\section*{The gradient expansion as a deorbitaliser: comments on the cut at second order}

\paragraph{On the conventions.}
Hartree atomic units are used. The orbitals $\phi_a$ are real eigenfunctions of $-\frac12\nabla^2+V$ with energies $\epsilon_a$, and those below the chemical potential $\mu$ are doubly occupied. The density is $n=2\sum_{\mathrm{occ}}\phi_a^2$ and the kinetic-energy density is $\tau=\sum_{\mathrm{occ}}|\nabla\phi_a|^2$. With the local Fermi energy $u=\frac12(3\pi^2n)^{2/3}$ and the uniform-gas value $\tau_0=\frac35un$, define
\begin{equation}
p=\frac{|\nabla n|^2}{8un^2},\qquad q=\frac{\nabla^2n}{8un},\qquad
\alpha=\frac{\tau-\tau_W}{\tau_0},\qquad
\tau_W=\frac{|\nabla n|^2}{8n}=\frac53\,p\,\tau_0 .
\end{equation}
A meta-GGA takes the Pauli factor $\alpha$ from the orbitals; a deorbitaliser replaces it by a function of the density and its derivatives. The Cauchy--Schwarz inequality gives $|\nabla n|^2\le 8n\tau$, hence $\alpha\ge0$, with equality when a single spatial orbital is occupied.

\paragraph{On using a $1s^2$ density for one electron.}
The kinetic-energy density is a sum over the two spins, so a fully polarised density $n_\uparrow$ has half the $\tau$ of the unpolarised density $2n_\uparrow$. The same factor applies to $\tau_0$ and $\tau_W$ and cancels in $\alpha$. For a fixed point nucleus of charge $Z$, and with $x=Zr$, the doubled density gives
\begin{equation}
n=\frac{2Z^3}{\pi}e^{-2x},\qquad p=p_0e^{4x/3},\qquad
q=p\Bigl(1-\frac1x\Bigr),\qquad u=\frac{Z^2}{2p},
\label{eq:pq}
\end{equation}
where $p_0=(6\pi)^{-2/3}=0.141$. Hydrogen has $Z=1$, so $x$ is the radius in bohr. The orbital value is $\alpha=0$ at every radius.

\paragraph{On the result.}
The second-order gradient expansion, derived below, gives
\begin{equation}
\alpha_2=1-\frac{40}{27}p+\frac{20}{9}q
=1+\frac{20p}{27}-\frac{20p}{9x},\qquad
\frac{d\alpha_2}{dx}=\frac{20p\,(2x-3)^2}{81x^2}.
\label{eq:a2}
\end{equation}
The slope is non-negative, and $\alpha_2$ rises from $-\infty$ at the nucleus to $+\infty$ in the tail. It therefore has a single zero, which lies at $x_0=0.518$. Inside this radius it violates $\alpha\ge0$, and the smallest pointwise change that restores the bound is the clamp $\max(\alpha_2,0)$.

\paragraph{On the assumption.}
The order of a term is the number of derivatives it contains: $p$ and $q$ are of order two, while $p^2$, $pq$, $q^2$ and $\nabla^4n$ are of order four. Equation~\eqref{eq:a2} assumes that the density varies slowly enough for the terms of order four and higher to be dropped. The density \eqref{eq:pq} supplies no uniformly small parameter for this, since $q$ diverges at the nucleus and $p$ grows without bound in the tail. We therefore restore the fourth order and ask whether the negative region survives. The other premises stay: the expansion is the formal series in derivatives for a smooth potential with $\mu>V$, and it is evaluated on the density \eqref{eq:pq} after the potential has been eliminated.

\paragraph{On where the cut enters.}
For $\beta>0$ and a smooth potential bounded below, the Feynman--Kac formula expresses the sum over all spatial eigenstates as
\begin{equation}
C=\sum_a\phi_a^2(\mathbf r)\,e^{-\beta\epsilon_a}
=\frac{e^{-\beta\mu}}{(2\pi\beta)^{3/2}}
\Bigl\langle\exp\Bigl[\beta\int_0^1w\bigl(\mathbf r+\sqrt\beta\,\mathbf b(t)\bigr)\,dt\Bigr]\Bigr\rangle ,
\end{equation}
where $w=\mu-V$. The Brownian bridge $\mathbf b$ is Gaussian with zero mean and covariance $\langle b_i(t)b_j(s)\rangle=\delta_{ij}g(t,s)$, with $g=\min(t,s)-ts$. Writing $G=g(t,t)=t(1-t)$, the integrals over the unit interval are $\int g\,ds=G/2$, $\int G=1/6$, $\int G^2=1/30$ and $\iint g^2=1/90$.

Expand $w$ about $\mathbf r$, denote Cartesian derivatives by subscripts and sum over repeated indices. Pairing the factors of $\mathbf b$ gives the cumulants of $\int w\,dt$ through order four:
\begin{equation}
\begin{aligned}
\kappa_1&=w+\tfrac12\beta\,\nabla^2w\int G+\tfrac18\beta^2\,\nabla^4w\int G^2,\\
\kappa_2&=\tfrac12\beta\,|\nabla w|^2\int G
+\tfrac12\beta^2\,\nabla w\cdot\nabla\nabla^2w\int G^2
+\tfrac12\beta^2\,w_{ij}w_{ij}\iint g^2,\\
\kappa_3&=\tfrac34\beta^2\,w_iw_jw_{ij}\int G^2 .
\end{aligned}
\end{equation}
The fourth cumulant needs at least three pairings and so starts at order six. The average is thus $\exp(\beta\kappa_1+\beta^2\kappa_2/2+\beta^3\kappa_3/6+\dots)=e^{\beta w}(1+K_2+K_4+\dots)$, with
\begin{equation}
\begin{aligned}
K_2&=\frac{\beta^2}{12}\nabla^2w+\frac{\beta^3}{24}|\nabla w|^2,\\
K_4&=\frac{K_2^2}{2}+\frac{\beta^3}{240}\nabla^4w
+\beta^4\Bigl(\frac{\nabla w\cdot\nabla\nabla^2w}{120}+\frac{w_{ij}w_{ij}}{360}\Bigr)
+\frac{\beta^5}{240}w_iw_jw_{ij}.
\end{aligned}
\label{eq:K}
\end{equation}
The assumption enters here for the first time, as the omission of $K_4$.

\paragraph{On passing from $C$ to $\tau$.}
Define $P=2\sum_{\mathrm{occ}}(\mu-\epsilon_a)\phi_a^2$. Then $n=\partial P/\partial\mu$, and the Schr\"odinger equation gives
\begin{equation}
\tau=wn-P+\tfrac14\nabla^2n .
\label{eq:tau}
\end{equation}
The Laplace transform of $P$ with respect to $\mu$ is $2C/\beta^2$. Inverting term by term for $w>0$ gives $P=P_0+P_2+P_4+\dots$, where $P_0(w)=(2w)^{5/2}/(15\pi^2)$. The terms $P_2$ and $P_4$ are $K_2$ and $K_4$ with each power $\beta^m$ replaced by the derivative $P_0^{(m)}(w)$. In particular, the second-order parts of $P$ and $n$ are
\begin{equation}
P_2=\frac{P_0''}{12}\nabla^2w+\frac{P_0'''}{24}|\nabla w|^2,\qquad
n_2=\frac{P_0'''}{12}\nabla^2w+\frac{P_0^{(4)}}{24}|\nabla w|^2 .
\end{equation}

\paragraph{On eliminating the potential.}
The definition of $u$ is equivalent to $n=P_0'(u)$. Solving $n=P_0'(w)+n_2+\dots$ for $w$ gives $w=u+w_2+\dots$, with
\begin{equation}
w_2=-\frac{n_2}{P_0''}=-\frac{\nabla^2u}{24u}+\frac{|\nabla u|^2}{96u^2}.
\label{eq:w2}
\end{equation}
From here on $P_0$ and its derivatives are taken at $u$ unless another argument is shown. The combination $wn-P_0(w)$ is stationary at $w=u$ and equals $\tau_0-\frac12P_0''(w-u)^2+\dots$. Consequently $w_2$ first contributes to $\tau$ at order four, and the fourth-order part of $w$ at order six. The assumption enters for the second time when $w_2$ is discarded, which leaves $\tau_2=\frac14\nabla^2n-P_2[u]$ as the second-order term. Since $u\propto n^{2/3}$,
\begin{equation}
\frac{|\nabla u|^2}{u^3}=\frac{32}{9}p,\qquad
\frac{\nabla^2u}{u^2}=\frac{16}{3}q-\frac{16}{9}p,\qquad P_0=\frac23\tau_0 .
\end{equation}
These relations give $\tau_2/\tau_0=5p/27+20q/9$. Adding the zeroth-order term $1$ and subtracting $\tau_W/\tau_0=5p/3$ yields Eq.~\eqref{eq:a2}.

\paragraph{On the first correction.}
At order four, Eq.~\eqref{eq:tau} contains $-\frac12P_0''w_2^2$, the term $-P_4[u]$, and minus the change of $P_2$ under $u\to u+w_2$. That change is
\begin{equation}
\delta P_2=n_2w_2+\frac{P_0''}{12}\nabla^2w_2+\frac{P_0'''}{12}\nabla u\cdot\nabla w_2 .
\end{equation}
With $n_2=-P_0''w_2$, the three contributions add up to
\begin{equation}
\tau_4=\frac12P_0''w_2^2-\frac{P_0''}{12}\nabla^2w_2
-\frac{P_0'''}{12}\nabla u\cdot\nabla w_2-P_4[u].
\label{eq:t4}
\end{equation}
No integration by parts in space has been made, so this is the pointwise correction that a deorbitaliser needs. Fourth derivatives occur in $\nabla^2w_2$ and in $P_4$. They combine to $P_0\nabla^4u/(192u^3)$, so the term of $\tau_4$ with the highest derivative of the density is $\nabla^4n/(720u)$.

\paragraph{On evaluating it for the $1s$ density.}
Here $u\propto e^{-\lambda r}$ with $\lambda=4Z/3$. Put $y=1/(\lambda r)=3/(4x)$ and $\eta=\lambda^2/u=32p/9$. For $r>0$ the derivatives required by Eq.~\eqref{eq:K} are
\begin{equation}
\begin{aligned}
|\nabla u|^2&=\lambda^2u^2, & \nabla^2u&=\lambda^2u\,(1-2y),\\
\nabla^4u&=\lambda^4u\,(1-4y), & \nabla u\cdot\nabla\nabla^2u&=\lambda^4u^2(1-2y-2y^2),\\
u_iu_ju_{ij}&=\lambda^4u^3, & u_{ij}u_{ij}&=\lambda^4u^2(1+2y^2).
\end{aligned}
\end{equation}
Equation~\eqref{eq:w2} becomes $w_2=\lambda^2(y/12-1/32)$, whose Laplacian vanishes for $r>0$. The ratios $u^mP_0^{(m)}/P_0$ for $m=2,\dots,6$ are $15/4$, $15/8$, $-15/16$, $45/32$ and $-225/64$. The remaining terms of Eq.~\eqref{eq:t4} are then
\begin{equation}
\begin{aligned}
\tfrac12P_0''w_2^2&=P_0\eta^2\Bigl(\frac{15}{8192}-\frac{5y}{512}+\frac{5y^2}{384}\Bigr),\\
\tfrac1{12}P_0'''\,\nabla u\cdot\nabla w_2&=P_0\eta^2\,\frac{5y^2}{384},\\
P_4&=P_0\eta^2\Bigl(\frac{15}{8192}-\frac{19y}{1536}-\frac{y^2}{384}\Bigr).
\end{aligned}
\end{equation}
The constants cancel, leaving $\tau_4=P_0\eta^2y(1+y)/384$. The Pauli factor through fourth order is therefore
\begin{equation}
\alpha_4=\alpha_2+\Delta\alpha,\qquad
\Delta\alpha=\frac{\tau_4}{\tau_0}=\frac{p^2\,(3+4x)}{243\,x^2}.
\label{eq:da}
\end{equation}

\paragraph{On its size at a given radius.}
Equations~\eqref{eq:pq}, \eqref{eq:a2} and \eqref{eq:da} give the following values.
\begin{center}
\begin{tabular}{rrrrr}
$x$ & $p$ & $q$ & $\alpha_2$ & $\Delta\alpha$\\ \hline
$0.01$ & $0.143$ & $-14.165$ & $-30.690$ & $2.5612$\\
$0.10$ & $0.161$ & $-1.452$ & $-2.466$ & $0.0364$\\
$0.75$ & $0.384$ & $-0.128$ & $0.147$ & $0.0065$\\
$3.00$ & $7.709$ & $5.139$ & $1.000$ & $0.4076$
\end{tabular}
\end{center}
The correction is positive at every $x>0$. For $x>x_0$, where $\alpha_2$ is already positive, it moves the Pauli factor further from the orbital value zero. The ratio $\Delta\alpha/|\alpha_2|$ behaves as $p_0/(180x)$ near the nucleus and as $p/(45x)$ in the tail, so it is unbounded at both ends. At the nucleus the term $p_0^2/(81x^2)$ dominates, and $\alpha_4$ diverges to $+\infty$.

\paragraph{On whether the negative region survives.}
Any zero of $\alpha_4$ lies below $x_0$, because $\Delta\alpha>0$. The sign of $\alpha_4$ is that of
\begin{equation}
h(x)=\frac{x^2\alpha_4}{p}=\frac{x^2}{p}+\frac{20x^2}{27}-\frac{20x}{9}+\frac{p\,(3+4x)}{243}.
\end{equation}
The last term is convex, so $h''>(x^2/p)''+40/27$. This bound decreases for $x<3/4$ and still equals $0.47$ at $x_0$; hence $h$ is convex between $0$ and $x_0$. Since $h$ is positive at both ends and negative at $x_0/2$, it has two zeros. Solving $h=0$ gives
\begin{equation}
x_1=0.000788\approx\frac{p_0}{180},\qquad x_2=0.512.
\end{equation}
The negative ball has become a negative shell, $x_1<x<x_2$. Linearising about $x_0$ gives the displacement of its outer edge,
\begin{equation}
x_2-x_0\approx-\frac{\Delta\alpha}{d\alpha_2/dx}\bigg|_{x_0}
=-\frac{p(x_0)\,(3+4x_0)}{60\,(2x_0-3)^2}=-0.0062,
\end{equation}
compared with $-0.0061$ from the roots, a reduction of the radius by $1.2$ per cent. The probability of finding the electron within $x$ is $1-e^{-2x}(1+2x+2x^2)$. The region that violates $\alpha\ge0$ thus holds $8.7$ per cent of the electron at second order and $8.5$ per cent at fourth order.

The two orders nearly coincide at the outer edge of the negative region and part close to the nucleus, where $\alpha_4$ turns upward and crosses the orbital value zero at $x_1=0.000788$, while $\alpha_2$ stays negative. The figure shows both Pauli factors of the $1s$ density on a logarithmic $x$ axis, multiplied by $x$, which preserves their signs and makes the second-order curve tend to the constant $-20p_0/9$ at the nucleus.

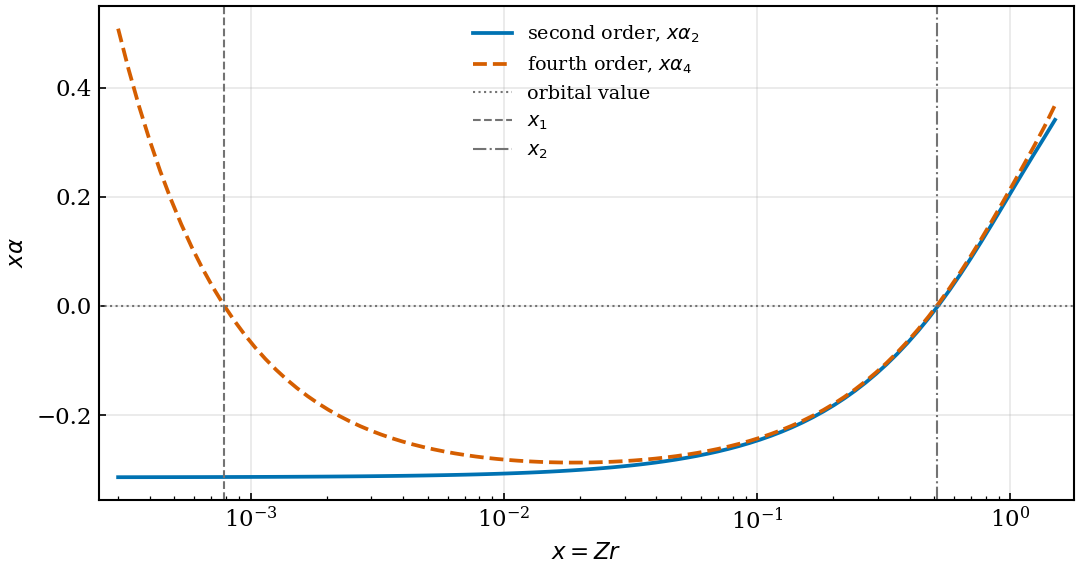

\paragraph{On its size as an energy.}
By spin scaling, a Pauli factor $f$ contributes to the kinetic energy of the one-electron atom the amount
\begin{equation}
T[f]=\frac12\int\tau_0f\,d^3r=\frac65Z^2\int_0^\infty\frac{x^2e^{-2x}}{p}\,f\,dx ,
\end{equation}
which is zero for the orbital value. For hydrogen, the second order gives $T[\alpha_2]=Z^2[81/(1250p_0)-4/9]=0.0145$ hartree. The correction \eqref{eq:da} adds $Z^2p_0/15$ from $r>0$. There is also a contribution from the nucleus itself: $\nabla^2n$ contains $-4Zn/r$, so $\nabla^4n$ contains $16\pi Zn(0)\,\delta(\mathbf r)$. Through the term $\nabla^4n/(720u)$ this adds $2Z^2p_0/45$, and the whole fourth-order energy is
\begin{equation}
T_4=\frac{Z^2p_0}{15}+\frac{2Z^2p_0}{45}=\frac{Z^2p_0}{9}=0.0157\ \text{hartree}.
\end{equation}
It has the same sign as the second-order error and is larger, raising the total error to $0.0302$ hartree.

As a check, Hodges' fourth-order functional, which follows after integration by parts, corresponds to $f=8q^2/81-pq/9+8p^2/243$ and gives the same $Z^2p_0/9$. Its integrand diverges as $8p_0^2/(81x^2)$, eight times as strongly as $\Delta\alpha$, so it cannot stand in for the pointwise correction.

\paragraph{On the clamp and its potential.}
The clamp raises the kinetic energy of hydrogen by $T[\max(-\alpha_2,0)]=0.0510$ hartree at second order and by $T[\max(-\alpha_4,0)]=0.0498$ hartree at fourth order. The correction therefore removes $2.4$ per cent of the negative Pauli energy.

Inserting the clamped $\alpha_2$ into a meta-GGA energy density $e(n,\nabla n,\tau)$ gives a function $\tilde e(n,\nabla n,\nabla^2n)$. For variations of $n$ that vanish near the boundary, integration by parts yields the potential
\begin{equation}
v=\frac{\partial\tilde e}{\partial n}-\nabla\cdot\frac{\partial\tilde e}{\partial\nabla n}
+\nabla^2\frac{\partial\tilde e}{\partial\nabla^2n},\qquad
\frac{\partial\tilde e}{\partial\nabla^2n}=\frac16\,\Theta(\alpha_2)\,\frac{\partial e}{\partial\tau}.
\end{equation}
Here $\Theta$ is the unit step, and the factor $1/6$ comes from $\frac{20}{9}q\tau_0=\frac16\nabla^2n$. If $\partial e/\partial\tau$ is nonzero at $x_0$, the Laplacian of the step puts the derivative of a delta function on that sphere. With $\alpha_4$ in place of $\alpha_2$ the clamp is still needed, and it switches on two spheres, $x_1$ and $x_2$. It restores $\alpha=0$ between them, but leaves the positive divergence inside $x_1$, where the clamped second-order form already had the orbital value.